\section*{Fringe period and the illumination cone}

\textbf{Student:} My Michelson objective has a numerical aperture of 0.13, and the light has wavelength 600 nm. If I raise an aluminium surface by $\lambda/2$, the round trip changes by $\lambda$. So the fringe period is $\lambda/2$. Where could the aperture enter?

\textbf{Lecturer:} Your argument describes the axial direction. A plane wave at angle $\theta$ to the axis has the axial wavevector component $k\cos\theta$, with $k=2\pi/\lambda$. A height change $h$ alters its phase by $kh\cos\theta$ on the way in and by the same amount on the way out. The magnitude is $2kh\cos\theta$, so an oblique wave needs more height for one cycle.

\textbf{Student:} Then each direction has its own period. Which one do I see?

\textbf{Lecturer:} We have to add them, under stated premises. The light is monochromatic and treated as a scalar field in air of index one. The cone has half-angle $\alpha$, with $\sin\alpha=\mathrm{NA}$, and its weight is uniform in solid angle. Different directions are mutually incoherent, and each interferes with its own reference wave. The reflection amplitudes of the aluminium and the reference mirror do not depend on angle, and both terraces of the step reflect alike. We measure $h$ from the position of balanced arms and set the phase to zero there. The intensity is $I=I_0[1+Vg(h)]$, where $V$ is the contrast at $h=0$. With $u=\cos\theta$,
\begin{equation}
\begin{aligned}
g(h)&=\frac{\int_0^\alpha\cos(2kh\cos\theta)\sin\theta\,d\theta}{\int_0^\alpha\sin\theta\,d\theta}
=\frac{1}{1-\cos\alpha}\int_{\cos\alpha}^{1}\cos(2khu)\,du\\
&=\cos[kh(1+\cos\alpha)]\;\frac{\sin[kh(1-\cos\alpha)]}{kh(1-\cos\alpha)} .
\end{aligned}
\end{equation}
The first factor is the carrier, and the second is its envelope. By ``fringe period'' I mean the carrier period $\Lambda$. With $E$ for the height of the first envelope zero,
\begin{equation}
\Lambda=\frac{\lambda}{1+\cos\alpha},\qquad
E=\frac{\lambda}{2(1-\cos\alpha)} .
\end{equation}

\textbf{Student:} I would have let the steepest wave decide, which gives $\lambda/(2\cos\alpha)$.

\textbf{Lecturer:} Uniform solid angle means uniform $u$ between $\cos\alpha$ and 1. The carrier follows the mean of $u$, which is $(1+\cos\alpha)/2$. The symmetric spread about that mean makes the envelope. The fractional stretch relative to $\lambda/2$ is
\begin{equation}
s=\frac{\Lambda}{\lambda/2}-1=\frac{1-\cos\alpha}{1+\cos\alpha}=\tan^2\frac{\alpha}{2} .
\end{equation}
For your objective, $\Lambda$ is 301.28 nm, $s$ is 0.426\,\%, and $E$ is 35.4 µm.

\textbf{Student:} With a stretch that small, may I drop it?

\textbf{Lecturer:} Count the lag behind fringes of period $\lambda/2$ at the first envelope zero:
\begin{equation}
\frac{2E}{\lambda}-\frac{E}{\Lambda}=\frac{E(1-\cos\alpha)}{\lambda}=\frac12 .
\end{equation}
It is half a cycle, whatever the full cone's angle. A small stretch has a long envelope in which to accumulate.

\subsection*{The question}

\textbf{Lecturer:} Take a step of height $H=1200$ nm, with its lower terrace at $h=0$ and the whole number of cycles known. While $H<E$, the envelope is positive, and the phase between the terraces is that of the carrier. The number of cycles and the height you would read by assigning $\lambda/2$ to each are
\begin{equation}
N=\frac{H(1+\cos\alpha)}{\lambda},\qquad
H_{\mathrm{read}}=N\frac{\lambda}{2}=H\,\frac{1+\cos\alpha}{2} .
\end{equation}
Your present reading is low by 5.09 nm. Now change one condition at a time, returning to the original setting in between. How do the period and the reading respond if

(a) the numerical aperture rises to 0.55;

(b) the wavelength falls to 450 nm;

(c) a central stop blocks all directions with $\sin\theta<0.1$;

(d) the aluminium warms by 10 K?

Give the sign before the size.

\subsection*{(a) A wider cone}

\textbf{Student:} More oblique waves enter, so the mean cosine falls. The period grows and the reading drops. But a larger aperture collects more light, so shouldn't the fringes also survive over a greater height?

\textbf{Lecturer:} Collected light sets $I_0$. The survival of the fringes depends on the spread of $u$, which has widened, so the envelope shortens. Now calculate.

\textbf{Student:} The period becomes 327 nm, a stretch of 8.98\,\%. The first envelope zero moves in to 1.82 µm, still beyond the step height. The reading is now low by 98.9 nm.

Widening the cone lowers the mean cosine, and the plot shows the resulting growth of the period $\Lambda$ with numerical aperture at a fixed wavelength of 600 nm. The points mark the apertures 0.13 and 0.55. The period rises away from $\lambda/2$, but stays below my first guess, $\lambda/(2\cos\alpha)$, which counted only the steepest wave.

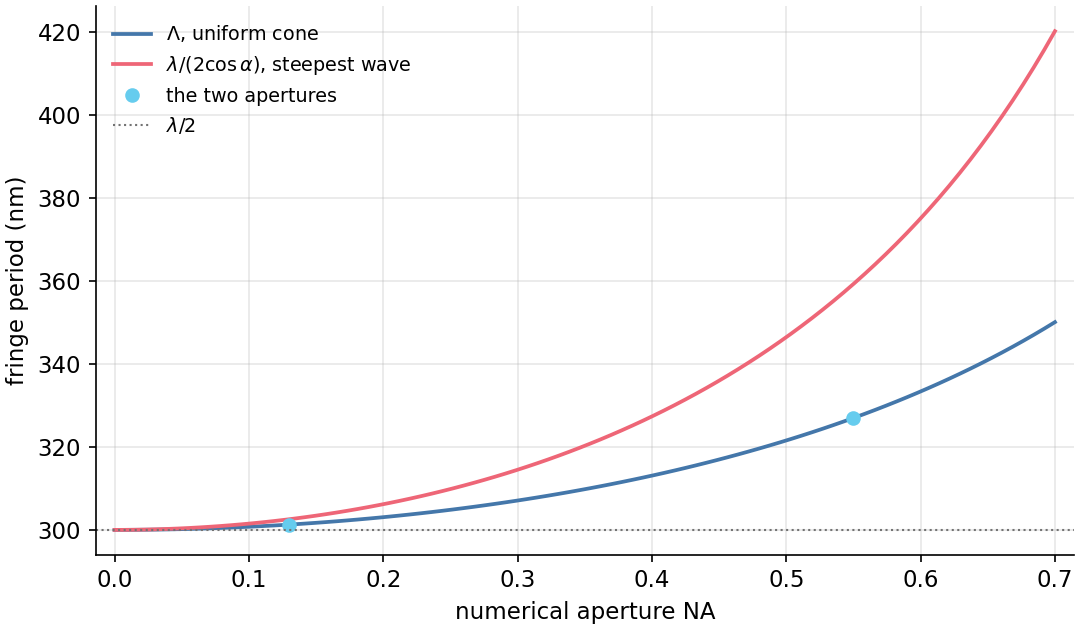

\subsection*{(b) A shorter wavelength}

\textbf{Student:} The period shrinks, so the height error must shrink with it.

\textbf{Lecturer:} The first half is right. For the second, look for $\lambda$ in $H_{\mathrm{read}}$.

\textbf{Student:} It cancels. There are more cycles, each assigned a smaller height, and the cone is the same.

\textbf{Lecturer:} So the predicted change in the reading is zero. The period falls from 301.28 nm to 225.96 nm, and the cycle count rises from 3.983 to 5.311. The reading stays low by 5.09 nm. The envelope contracts in the same proportion as the period, with its first zero at 26.5 µm.

\subsection*{(c) A central stop}

\textbf{Student:} Here I am removing part of the cone. A smaller cone means less stretch.

\textbf{Lecturer:} Which cosines have you removed?

\textbf{Student:} The largest ones. Then the mean falls and the stretch increases. The remaining cosines also lie closer together, so the envelope gets longer.

\textbf{Lecturer:} Both signs are right. Let $\beta$ be the half-angle of the stop. The integral over $u$ now runs from $\cos\alpha$ to $\cos\beta$, which gives
\begin{equation}
\Lambda_{\mathrm{stop}}=\frac{\lambda}{\cos\beta+\cos\alpha},\qquad
E_{\mathrm{stop}}=\frac{\lambda}{2(\cos\beta-\cos\alpha)} .
\end{equation}
The stretch rises from 0.426\,\% to 0.680\,\%, while the first envelope zero moves out from 35.4 µm to 86.4 µm. In the reading, $1+\cos\alpha$ is replaced by $\cos\beta+\cos\alpha$, so it is low by 8.10 nm.

\textbf{Student:} So a longer envelope does not prove a smaller stretch.

\textbf{Lecturer:} Correct. The envelope records the spread of the cosines, and the period records their mean.

\subsection*{(d) A warmer step}

\textbf{Student:} The metal expands, so the fringes stretch too.

\textbf{Lecturer:} $\Lambda$ contains the wavelength and the cone angle, and we hold both fixed. What changes is $H$. Let the step be cut in a freely expanding block of bulk aluminium, and return the lower terrace to $h=0$ after warming. Then more cycles fit between the terraces, and the reading rises.

\textbf{Student:} By how much?

\textbf{Lecturer:} The compiled linear expansion coefficient is $a=23.1$ ppm/K at 293 K (Kaye and Laby Online, NPL). Holding it constant over the temperature rise $\Delta T$,
\begin{equation}
\Delta H_{\mathrm{read}}=\frac{1+\cos\alpha}{2}\,H\,a\,\Delta T .
\end{equation}
This is an increase of 0.276 nm, with no change in period. The wider cone in (a) lowered the reading by 93.8 nm without changing the step at all.

\textbf{Student:} Then before I calculate, I should ask whether a change acts on the mean cosine, on the wavelength or on the height itself.

\textbf{Lecturer:} Yes. A lower mean cosine lengthens the period and lowers the reading. A shorter wavelength shortens the period and leaves the reading alone. A taller step leaves the period alone and raises the reading.